## Noise-induced switching of a silicon torsional oscillator near its upper fold

### Problem

A rigid plate hangs on two equal torsion rods of single-crystal silicon. The rods run along a cube axis of the crystal. Their square cross-section has its edges along the other two cube axes. The plate angle $\theta$, in radians, obeys

$$
I\ddot\theta+2I\Gamma\dot\theta+k\left(\theta+\alpha\theta^3\right)=\tau\cos\omega t+\xi(t),\qquad \alpha>0 .
$$

Here $\tau$ is the amplitude of the drive torque, and $\xi$ is a white Gaussian noise torque with $\langle\xi(t)\xi(t')\rangle=S\,\delta(t-t')$. In this convention $S$ is the two-sided spectral density per hertz. The data of this model device are:

- rod side $a$ = 2 µm and length $L$ = 40 µm for each rod;
- shear stiffness of silicon $C_{44}$ = 79.51 GPa (compiled value, Oses 2018);
- small-amplitude resonance frequency $\nu_0$ = 20 kHz and quality factor $Q$ = 5000, with $\Gamma=\omega_0/(2Q)$ and $\omega_0=2\pi\nu_0$;
- an assumed cubic coefficient $\alpha$ = 1 rad$^{-2}$;
- drive frequency $\nu=\omega/2\pi$ held 6 Hz above $\nu_0$;
- injected noise torque with $S_{\rm inj}$ = 6 × 10⁻³⁴ N$^2$ m$^2$ s, independent of the thermal noise at $T$ = 300 K.

The upper fold is the point at which the large-amplitude vibration ceases to exist as the drive torque is lowered at fixed frequency.

(a) Find the drive torque $\tau_c$ at the upper fold.

(b) Reduce the motion near this fold to one slow variable $q$.

(c) The drive is set above the fold by the relative excess $(\tau-\tau_c)/\tau_c$ = 0.001. Find the activation exponent, the switching rate and the mean time before the large-amplitude vibration is lost.

(d) Find the relative excess that gives a mean time of 10⁵ s.

### Solution

#### Stiffness, inertia and damping

For this orientation both shear strains of the twisted rod are governed by $C_{44}$. With free warping of the cross-section, Saint-Venant's solution for a square rod gives the torsion constant

$$
J=a^4\left[\frac13-\frac{64}{\pi^5}\sum_{n=1,3,5,\dots}\frac{\tanh(n\pi/2)}{n^5}\right].
$$

The bracket equals 0.1406. The two rods act in parallel, so $k=2C_{44}J/L$:

$k$ = 2 × 79.51 GPa × 0.1406 × (2 µm)$^4$ / (40 µm) = 8.94 × 10⁻⁹ N m per radian.

The inertia follows from the resonance frequency: $I=k/\omega_0^2$ = 5.66 × 10⁻¹⁹ kg m$^2$. The damping rate is $\Gamma=\omega_0/(2Q)$ = 12.6 s$^{-1}$.

#### Equation for the complex amplitude

Write

$$
\theta=\tfrac12\left(u\,e^{i\omega t}+u^*e^{-i\omega t}\right),\qquad
\dot\theta=\tfrac{i\omega}{2}\left(u\,e^{i\omega t}-u^*e^{-i\omega t}\right).
$$

The two definitions together give $\ddot\theta+\omega^2\theta=i\omega\dot u\,e^{i\omega t}$. Insert this into the equation of motion, multiply by $e^{-i\omega t}$ and average over a period, with $u$ taken as constant during that period. The cubic term contributes $\tfrac38|u|^2u$, and the result is

$$
\dot u=-(\Gamma+i\Delta)u+\frac{3i\alpha\omega_0^2}{8\omega}|u|^2u-\frac{i\tau}{2I\omega}-\frac{i}{I\omega}e^{-i\omega t}\xi(t),
\qquad \Delta=\frac{\omega^2-\omega_0^2}{2\omega}.
$$

Now scale the time and the amplitude:

$$
\sigma=\Gamma t,\qquad u=u_0v,\qquad u_0^2=\frac{8\omega\Gamma}{3\alpha\omega_0^2},\qquad
\Omega=\frac{\Delta}{\Gamma},\qquad f=\frac{\tau}{2I\omega\Gamma u_0}.
$$

This leaves

$$
\frac{dv}{d\sigma}=-(1+i\Omega)v+i|v|^2v-if+\eta(\sigma).
$$

After averaging, the real and imaginary parts of $\eta$ are independent. Each has the correlation $2\mathcal D\,\delta(\sigma-\sigma')$, where

$$
\mathcal D=\frac{S}{4I^2\omega^2\Gamma u_0^2}.
$$

The thermal part of $S$ is $S_{\rm th}=4I\Gamma k_BT$ by the fluctuation-dissipation theorem in its classical form. It gives $\mathcal D u_0^2=k_BT/(I\omega^2)$. For the undriven linear oscillator at $\omega=\omega_0$ this is the equipartition result $\langle\theta^2\rangle=k_BT/k$, which confirms the factor in $\mathcal D$.

#### (a) Position of the upper fold

Without noise, a stationary state with $r=|v|^2$ satisfies

$$
r\left[1+(r-\Omega)^2\right]=f^2 .
$$

Two stationary states merge where the derivative of the left side vanishes:

$$
3r^2-4\Omega r+\Omega^2+1=0 .
$$

For $\Omega>\sqrt3$ there are two positive roots. The larger one, $r_c$, is a local minimum of the left side, so the large-amplitude branch ends there when $f$ is lowered. Define $b=\Omega-r_c$. The fold condition becomes $b(3r_c-\Omega)=1$, and hence

$$
b=\frac{\Omega-\sqrt{\Omega^2-3}}{3},\qquad
r_c=\frac{1+b^2}{2b},\qquad
f_c=\frac{1+b^2}{\sqrt{2b}} .
$$

On the upper fold $3b^2<1$. The data give:

| Quantity | Value |
|---|---|
| $\Omega$ | 3.000 |
| $b$ | 0.1835 |
| $r_c$ | 2.816 |
| $f_c$ | 1.706 |
| $u_0$ | 16.3 mrad |
| vibration amplitude at the fold, $u_0\sqrt{r_c}$ | 27.4 mrad |

The fold torque is

$$
\tau_c=2I\omega\Gamma u_0f_c ,
$$

which equals 4.9848 × 10⁻¹⁴ N m.

#### (b) The slow variable

Let $v_c=\sqrt{r_c}\,e^{i\phi}$ be the state at the fold, and write $v=e^{i\phi}(\sqrt{r_c}+x+iy)$. To first order in $x$ and $y$,

$$
\frac{d}{d\sigma}\begin{pmatrix}x\\y\end{pmatrix}=
\begin{pmatrix}-1&b\\1/b&-1\end{pmatrix}\begin{pmatrix}x\\y\end{pmatrix}.
$$

The eigenvalues are $0$ and $-2$. The slow direction is $(b,1)$, and the left eigenvector for eigenvalue $0$ is $(1,b)$. The slow coordinate is therefore

$$
p=\frac{x+by}{2b}.
$$

Three terms drive $p$.

1. **Nonlinearity.** The quadratic terms are $-2\sqrt{r_c}\,xy$ in the equation for $x$ and $\sqrt{r_c}\,(3x^2+y^2)$ in that for $y$. With $x=bp$ and $y=p$, their projection is $-c\,p^2$, where $c=\tfrac12\sqrt{r_c}\,(1-3b^2)$.

2. **Excess drive.** The stationary state at the fold obeys $-if_ce^{-i\phi}=(1+ib)\sqrt{r_c}$. An excess $\delta f=f-f_c$ thus adds the vector $\delta f\,(1,b)/\sqrt{1+b^2}$. Its projection is $h\,\delta f$, with $h=\sqrt{1+b^2}/(2b)$.

3. **Noise.** The rotation by $\phi$ leaves the isotropic noise unchanged. The projected noise $(\eta_x+b\eta_y)/(2b)$ has the correlation $2h^2\mathcal D\,\delta(\sigma-\sigma')$.

The slow coordinate scales as $\delta f^{1/2}$. At a fixed activation exponent $\mathcal D$ scales as $\delta f^{3/2}$, as part (c) shows, so the fast coordinate fluctuates with a width of order $\mathcal D^{1/2}\sim\delta f^{3/4}$. It drops out at leading order as $\delta f\to0$. With $q=cp$ the motion becomes

$$
\frac{dq}{d\sigma}=\mu-q^2+\zeta(\sigma),\qquad \langle\zeta(\sigma)\zeta(\sigma')\rangle=2D\,\delta(\sigma-\sigma'),
$$

$$
\mu=K\,\delta f,\qquad D=K^2\mathcal D,\qquad K=ch=\frac{(1+b^2)(1-3b^2)}{4b\sqrt{2b}} .
$$

For $\mu>0$ the state $q=\sqrt\mu$ is stable and $q=-\sqrt\mu$ is unstable.

#### (c) Switching rate

The drift is $-U'(q)$ with $U=-\mu q+q^3/3$. The barrier between the stable and the unstable state is

$$
\Delta U=U(-\sqrt\mu)-U(\sqrt\mu)=\tfrac43\mu^{3/2}.
$$

The prefactor follows from the mean time $\mathcal T(q)$ to reach $-\infty$ from $q$. It obeys $D\mathcal T''-U'\mathcal T'=-1$. The solution that does not blow up at large positive $q$ is

$$
\mathcal T'(q)=\frac1D\,e^{U(q)/D}\int_q^\infty e^{-U(q')/D}\,dq'.
$$

Integrate over all $q$, and set $q=w-z/2$ and $q'=w+z/2$ with $z>0$. The exponent then contains

$$
U(q)-U(q')=\mu z-w^2z-\frac{z^3}{12}.
$$

The integral over $w$ is Gaussian and equals $\sqrt{\pi D/z}$ without the remaining factors. The mean time from $+\infty$ is therefore

$$
\mathcal T=\sqrt{\frac{\pi}{D}}\int_0^\infty\frac{dz}{\sqrt z}\exp\left[\frac{\mu z-z^3/12}{D}\right].
$$

The part of the path above $q=\sqrt\mu$ adds no exponentially large time, because $U$ rises monotonically there. For weak noise, $D\ll\mu^{3/2}$, the integrand peaks at $z=2\sqrt\mu$. There the bracket equals $4\mu^{3/2}/(3D)$, and its second derivative is $-\sqrt\mu/D$. Laplace's method gives

$$
\mathcal T\simeq\frac{\pi}{\sqrt\mu}\exp\left[\frac{4\mu^{3/2}}{3D}\right].
$$

In laboratory time the switching rate is $W=\Gamma/\mathcal T$:

$$
\boxed{\,W=\frac{\Gamma\sqrt\mu}{\pi}\exp\left[-\frac{4\mu^{3/2}}{3D}\right]
=\frac{\Gamma\sqrt{K\,\delta f}}{\pi}\exp\left[-\frac{4\,\delta f^{3/2}}{3\sqrt K\,\mathcal D}\right]}
$$

At fixed noise the activation exponent grows as the 3/2 power of the distance to the fold.

A path that leaves towards $q\to-\infty$ ends in the small-amplitude vibration. The deterministic flow of $v$ has divergence $-2$ everywhere, which excludes closed orbits and closed loops of orbits, and the small-amplitude state is the other stable state.

**Noise intensity.** The thermal contribution is $S_{\rm th}=4I\Gamma k_BT$ = 1.18 × 10⁻³⁷ N$^2$ m$^2$ s, which is 1.96 × 10⁻⁴ of the injected density. With $S=S_{\rm inj}+S_{\rm th}$ the scaled intensity is $\mathcal D$ = 8.83 × 10⁻⁶.

**Normal-form parameters.** The drive torque is $\tau$ = 4.9898 × 10⁻¹⁴ N m, so that $\delta f$ = 0.001 × 1.706 = 0.00171. With $K$ = 2.09 this gives $\mu$ = 0.00356 and $D$ = 3.86 × 10⁻⁵.

**Activation exponent.** $4\mu^{3/2}/(3D)$ = 7.36.

**Rate and mean time.**

$W$ = (12.6 s$^{-1}$) × 0.0597 / π × exp(−7.36) = 1.52 × 10⁻⁴ s$^{-1}$,

$1/W$ = 6570 s.

Two checks use the numbers of this device.

- *Weak noise.* Put $z=\sqrt\mu\,y^2$ and $\lambda=\mu^{3/2}/D$. The ratio of the full integral for $\mathcal T$ to its Laplace value is

$$
2\sqrt{\frac{\lambda}{\pi}}\int_0^\infty\exp\left[\lambda\left(y^2-\frac{y^6}{12}-\frac43\right)\right]dy .
$$

  Numerical integration gives 1.047. The full integral thus raises the mean time of the normal form to 6880 s.

- *Distance to the fold.* The normal form predicts that small deviations from the large-amplitude state relax at the rate $2\sqrt\mu\,\Gamma$ = 1.50 s$^{-1}$. The amplitude equation, linearised about its own stationary state $r$, gives the slow rate $\Gamma\left[1-\sqrt{(\Omega-r)(3r-\Omega)}\right]$ = 1.64 s$^{-1}$.

#### (d) Excess drive for a chosen mean time

Let the excess be $X$ times that of part (c), and let $B$ and $t_1=1/W$ be the exponent and the mean time found there. Since $\mu$ is proportional to the excess, the mean time becomes

$$
t(X)=\frac{t_1}{\sqrt X}\exp\left[B\left(X^{3/2}-1\right)\right].
$$

Setting $t(X)=t_*$ and taking the logarithm gives

$$
X=\left[1+\frac{\ln(t_*/t_1)+\tfrac12\ln X}{B}\right]^{2/3}.
$$

For $t_*$ = 10⁵ s the solution is $X$ = 1.242. The required relative excess is $X(\tau-\tau_c)/\tau_c$ = 1.24 × 0.001 = 0.00124, or a torque 6.19 × 10⁻¹⁷ N m above the fold.

The plot below shows the mean time $1/W$ from the weak-noise formula against the relative excess, with the drive frequency held 6 Hz above $\nu_0$ and $S_{\rm inj}$ = 6 × 10⁻³⁴ N$^2$ m$^2$ s. The curve rises steeply even on the logarithmic time axis and reaches $t_*$ at the excess just found. Between the two marked excesses, 0.001 and 0.00124, the mean time grows by a factor of 15.2.

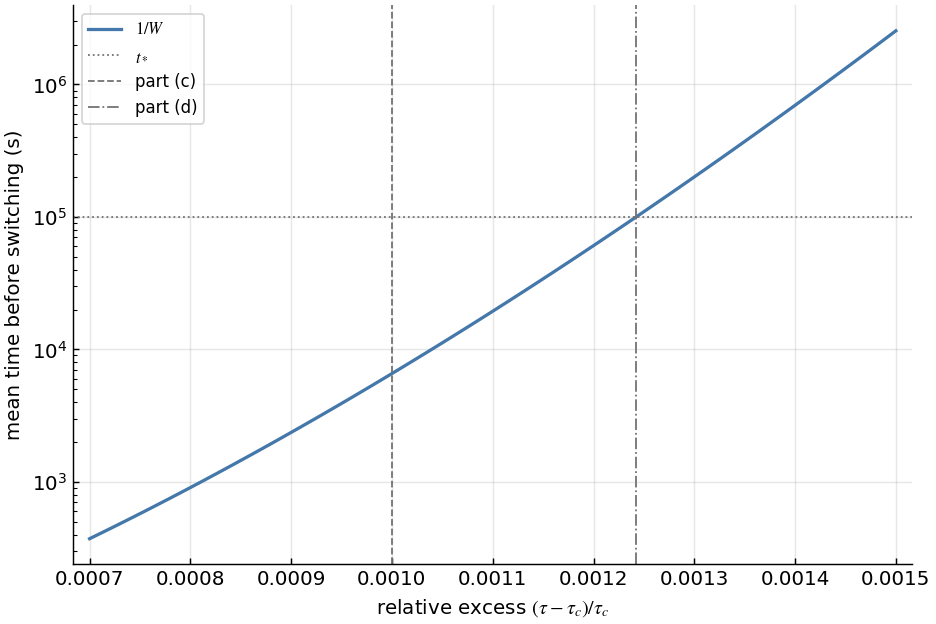

### Result

| Quantity | Value |
|---|---|
| Fold torque $\tau_c$ | 4.98 × 10⁻¹⁴ N m |
| Activation exponent at relative excess 0.001 | 7.36 |
| Switching rate $W$ | 1.52 × 10⁻⁴ s$^{-1}$ |
| Mean time $1/W$ | 6570 s |
| Relative excess for a mean time of 10⁵ s | 0.00124 |

These values belong to the model with the assumed $\alpha$. They rest on a slowly varying amplitude, white noise across the resonance, a small distance to the fold and $D\ll\mu^{3/2}$.